# Unequal sharing of valence and the In–O bond length

**Student:** The bond-valence rule says that an indium ion going from six oxygen neighbours to five shortens its remaining bonds by $b\ln(6/5)$. The derivation gives all the bonds of the ion one length. If I let them differ, as I want to for an amorphous oxide, what is left of the rule?

**Lecturer:** Separate the premises first. Take a cation of valence $V$ bonded to $N\ge 2$ oxygens at distances $R_i$, and call those oxygens its shell. The first premise is that each bond carries a valence

$$s_i=\exp\left(\frac{R_0-R_i}{b}\right). \tag{1}$$

Here $R_0$ is the length of a bond of unit valence, and $b>0$ is the stretch that lowers a bond's valence by a factor $e$. Both constants are the same for every bond, before and after an oxygen is removed. The second premise is the sum rule,

$$\sum_{i=1}^{N}s_i=V, \tag{2}$$

with $V$ unchanged by the removal. The third is that the bonds share $V$ equally.

**Student:** And where is the third one used?

**Lecturer:** At the step where the sum in (2) is replaced by $N$ times a single valence. Then $s_i=V/N$, and the logarithm of (1) gives the equal-sharing length and its change:

$$R_{\rm eq}(N)=R_0+b\ln\frac{N}{V},\qquad D_0=R_{\rm eq}(N)-R_{\rm eq}(N-1)=b\ln\frac{N}{N-1}. \tag{3}$$

We count a shortening as positive. Notice that $D_0$ uses equal sharing twice, once for each shell.

For numbers, take a model In–O shell with $V$ = 3 and the assumed parameters $R_0$ = 1.9 Å and $b$ = 0.4 Å. Every length we compute belongs to this model. Equation (3) gives 2.177 Å for six neighbours and 2.104 Å for five, with $D_0$ = 0.0729 Å.

## Dropping equal sharing

**Student:** Then I can rescue the rule by reading $R_{\rm eq}$ as the mean length. Some bonds are longer, some are shorter, and the differences cancel.

**Lecturer:** Test that, keeping (1) and (2). Let angle brackets denote the average over the bonds of one shell, and write $R_i=\bar R_N+\delta_i$, where $\bar R_N$ is the mean length, so that $\langle\delta\rangle=0$. The sum rule becomes

$$N\exp\left(\frac{R_0-\bar R_N}{b}\right)\left\langle e^{-\delta/b}\right\rangle=V.$$

Solving for the mean length,

$$\bar R_N=R_{\rm eq}(N)+\Delta_N,\qquad \Delta_N=b\ln\left\langle e^{-\delta/b}\right\rangle. \tag{4}$$

Your rescue needs $\Delta_N=0$. But $e^{-x}\ge 1-x$, with equality at $x=0$ and nowhere else. Averaging this inequality with $x=\delta_i/b$ gives $\langle e^{-\delta/b}\rangle\ge 1$. Hence $\Delta_N$ is positive as soon as two bonds differ: at fixed $N$ and $V$, an unequal shell has a longer mean bond than an equal one.

**Student:** That fixes the sign. How does it grow with the distortion?

**Lecturer:** Define the variance $\sigma_N^2=\langle\delta^2\rangle$ and the third moment $\mu_3=\langle\delta^3\rangle$, and let $d$ be the largest $|\delta_i|$. I will call $\sigma_N$ the spread. For small $d/b$,

$$\left\langle e^{-\delta/b}\right\rangle=1+\frac{\sigma_N^2}{2b^2}-\frac{\mu_3}{6b^3}+O\left(\frac{d^4}{b^4}\right).$$

In $\ln(1+y)=y-y^2/2+\dots$ the term $y^2$ is already of fourth order, so

$$\Delta_N=\frac{\sigma_N^2}{2b}-\frac{\mu_3}{6b^2}+O\left(\frac{d^4}{b^3}\right). \tag{5}$$

The leading correction to the mean length is the variance divided by $2b$.

**Student:** I distrust the missing linear term. You measured the deviations from the mean, so you removed it by definition.

**Lecturer:** Then measure from equal sharing instead. Put $s_i=(V/N)(1+\varepsilon_i)$. Equation (1) gives

$$R_i=R_{\rm eq}(N)-b\ln(1+\varepsilon_i)=R_{\rm eq}(N)-b\varepsilon_i+\frac{b}{2}\varepsilon_i^2-\dots$$

Each bond does change at first order. But the sum rule forces $\langle\varepsilon\rangle=0$, so the linear term leaves the mean. What remains is $b\langle\varepsilon^2\rangle/2$, which is the first term of (5) because $\delta_i=-b\varepsilon_i$ to first order. Starting from equal shares, a bond that gives up some valence lengthens by more than a bond that receives the same amount shortens.

## Which bonds are being compared

**Student:** So the shortening is correct through first order. Subtracting (4) for the two shells, I get

$$D=\bar R_N-\bar R_{N-1}=D_0+\Delta_N-\Delta_{N-1}, \tag{6}$$

and both corrections begin with a variance.

**Lecturer:** That is the difference between the mean of $N$ bonds and the mean of $N-1$ bonds. The rule you quoted concerns the remaining bonds. With equal sharing the two quantities coincide, because the bond that is removed is as long as the others. Without it, removing a long bond lowers the mean before any atom has moved.

Let the removed bond have deviation $\delta_r$. The other deviations sum to $-\delta_r$, so the survivors start with the mean length $\bar R_N-\delta_r/(N-1)$. They end with the mean length $\bar R_{N-1}$. Their mean contraction is therefore

$$C=D_0-\frac{\delta_r}{N-1}+\Delta_N-\Delta_{N-1}. \tag{7}$$

No expansion has been made in (7). Inserting (5), with $d$ now the largest deviation in either shell,

$$C=b\ln\frac{N}{N-1}-\frac{\delta_r}{N-1}-\frac{\sigma_{N-1}^2-\sigma_N^2}{2b}+O\left(\frac{d^3}{b^2}\right). \tag{8}$$

For a given removed oxygen, the first correction is $-\delta_r/(N-1)$, and it is linear in the distortion.

**Student:** Why should the survivors respond to the length of a bond that is no longer there?

**Lecturer:** Its length sets the valence $s_r$ that they have to make up. Take the special case in which all survivors shorten by the same amount $u$. Each of their valences is multiplied by $e^{u/b}$, so the sum rule reads $(V-s_r)e^{u/b}=V$, or

$$u=-b\ln\left(1-\frac{s_r}{V}\right). \tag{9}$$

For $s_r=V/N$ this returns $D_0$. For a very distant oxygen, $s_r$ tends to zero and so does $u$, whereas (3) would assign the full $D_0$ to its removal. For a small distortion, $s_r=(V/N)(1-\delta_r/b)$ to first order, and expanding (9) gives $u=D_0-\delta_r/(N-1)$, the linear term of (8).

**Student:** In a network with many such sites, some lose a long bond and some a short one. Does that term survive the average?

**Lecturer:** That takes a further premise. If each of the $N$ bonds is equally likely to be removed, $\delta_r$ averages to zero, because the deviations in each shell sum to zero. The average of $C$ then equals the average of $D$, and the variance term is the first correction. If instead each site loses its longest bond, $\delta_r$ is positive in every unequal shell, and the linear term reduces the average contraction.

## The size for sixfold to fivefold indium

**Student:** Then tell me the spreads, and I will evaluate (8).

**Lecturer:** The sum rule is one condition on $N$ lengths, so it leaves the spreads open and we have to supply them. Assume $\sigma_6$ = 0.06 Å for the sixfold shell and $\sigma_5$ = 0.10 Å for the fivefold one, a model in which losing an oxygen leaves the shell more distorted.

The leading term of (5) lengthens the mean sixfold bond by 0.0045 Å and the mean fivefold bond by 0.0125 Å. The difference, 0.0080 Å, comes off the shortening. To second order, $D$ is 0.0649 Å instead of 0.0729 Å, a reduction of 11%.

**Student:** Yet the fivefold correction is just 0.59% of the bond length. How does it become so much more important?

**Lecturer:** The bond length contains $R_0$, which cancels in the shortening. The correction must then be compared with $b\ln(6/5)$, and its relative size is

$$\frac{D_0-D}{D_0}\simeq\frac{\sigma_5^2-\sigma_6^2}{2b^2\ln(6/5)}.$$

This also shows what the assumed spreads decide. Equal spreads cancel at this order, even though both shells violate equal sharing. A fivefold shell with the smaller spread would make the shortening larger than $D_0$ at this order.

**Student:** And the linear term?

**Lecturer:** Give the sixfold shell three long and three short bonds, with deviations $\pm\sigma_6$. The linear term has magnitude $\sigma_6/5$ = 0.0120 Å, which is 16% of $D_0$. With both corrections in (8), the survivors contract by 0.0529 Å if a long bond is removed and by 0.0769 Å if a short one is removed. These lie on opposite sides of $D_0$.

For a check on the linear term, replace the assumed $\sigma_5$ by the common shift of (9). That gives 0.0612 Å for removing a long bond and 0.0850 Å for removing a short one. The first-order values $D_0\mp\sigma_6/5$ are 0.0609 Å and 0.0849 Å, each within one percent of the result of (9).

## Bounding the higher orders

**Student:** Go back to the two assumed spreads. You have $\sigma_5/b$ = 0.25, and a single bond can deviate by more than $\sigma_5$. A lopsided shell might have higher moments that undo your variance term.

**Lecturer:** We can bound all the higher orders together. At fixed $N$ and $\sigma_N>0$, look for the extremes of $\sum_i e^{-\delta_i/b}$ subject to $\sum_i\delta_i=0$ and $\sum_i\delta_i^2=N\sigma_N^2$. The allowed set is closed and bounded, so the extremes exist. The gradients of the two constraints are independent, so Lagrange's method applies, and it requires

$$e^{-\delta_i/b}=\lambda+\lambda'\delta_i$$

with the same constants $\lambda$ and $\lambda'$ for every bond. A straight line meets an exponential at no more than two points. An extremal shell therefore has two bond lengths.

Let $k$ bonds be long and $N-k$ short. The constraints fix their deviations:

$$\delta_+=\sigma_N\sqrt{\frac{N-k}{k}},\qquad \delta_-=-\sigma_N\sqrt{\frac{k}{N-k}}.$$

Equation (4) then becomes

$$\Delta_N^{(k)}=b\ln\left[\frac{k}{N}e^{-\delta_+/b}+\frac{N-k}{N}e^{-\delta_-/b}\right], \tag{10}$$

and the third moment to use in (5) is $\mu_3=\sigma_N^3(N-2k)/\sqrt{k(N-k)}$. It remains to compare the cases $k=1,\dots,N-1$. Here they are in ångströms, beside the two displayed terms of (5).

| Long bonds $k$ | $\Delta_6$ from (10) | $\Delta_6$ from (5) | $\Delta_5$ from (10) | $\Delta_5$ from (5) |
|---|---|---|---|---|
| 1 | 0.00411 | 0.00410 | 0.01098 | 0.01094 |
| 2 | 0.00433 | 0.00434 | 0.01197 | 0.01207 |
| 3 | 0.00448 | 0.00450 | 0.01280 | 0.01293 |
| 4 | 0.00465 | 0.00466 | 0.01405 | 0.01406 |
| 5 | 0.00491 | 0.00490 | – | – |

**Student:** In each shell the smallest value belongs to a single long bond and the largest to a single short bond. So I get the limits of (6) by pairing the smallest $\Delta_6$ with the largest $\Delta_5$, and the reverse.

**Lecturer:** Yes. For any two shells with the assumed spreads, $D$ lies between 0.0630 Å and 0.0669 Å. The second-order value is off by at most 0.0019 Å, less than a quarter of the variance correction. The equal-sharing value $D_0$ lies above the whole interval, so the higher moments cannot undo the correction.

**Student:** That bounds $D$. Could the linear term in $C$ be large enough to make the survivors expand?

**Lecturer:** Bound $\delta_r$ as well. The other $N-1$ deviations sum to $-\delta_r$, so by the Cauchy–Schwarz inequality their squares sum to at least $\delta_r^2/(N-1)$. Thus $N\sigma_N^2\ge\delta_r^2N/(N-1)$, which gives

$$\frac{|\delta_r|}{N-1}\le\frac{\sigma_N}{\sqrt{N-1}}.$$

For our sixfold shell this limit is 0.0268 Å. It is reached by removing the single long bond of the $k=1$ shell or the single short bond of the $k=5$ shell. Those same shells give the smallest and the largest $\Delta_6$, so the limits on the separate terms of (7) are reached together.

Under premises (1) and (2), with the assumed $b$ and spreads, the five surviving In–O bonds therefore contract on average by between 0.0362 Å and 0.0937 Å. The contraction stays positive whichever oxygen leaves, and it ranges from 0.50 to 1.28 times the equal-sharing value $b\ln(6/5)$.

The limits on $D$ and $C$ follow in the same way for other fivefold spreads, so we plot them against $\sigma_5$, holding $\sigma_6$ = 0.06 Å and $b$ = 0.4 Å fixed. The two limits on $D$ stay close to the second-order curve, which crosses $D_0$ at $\sigma_5=\sigma_6$ and falls below it as the fivefold shell becomes more distorted. The limits on $C$ lie a further 0.0268 Å out on each side, the upper one for removing a single short bond and the lower one for removing a single long bond, so which oxygen leaves can matter much more than the higher moments do.

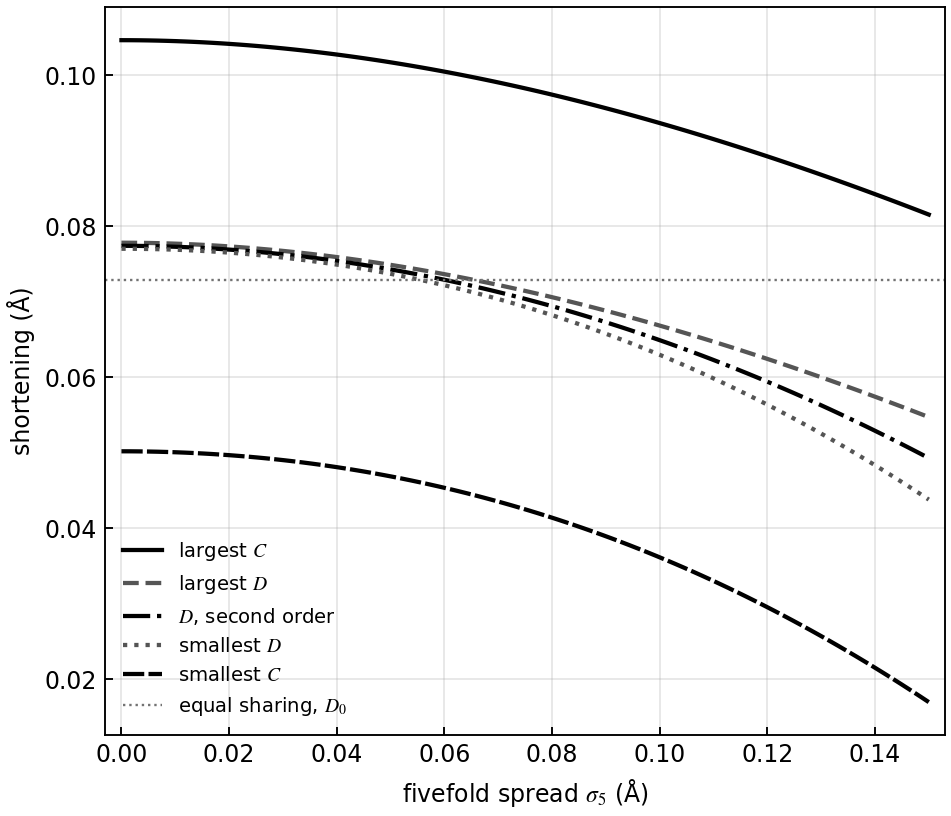

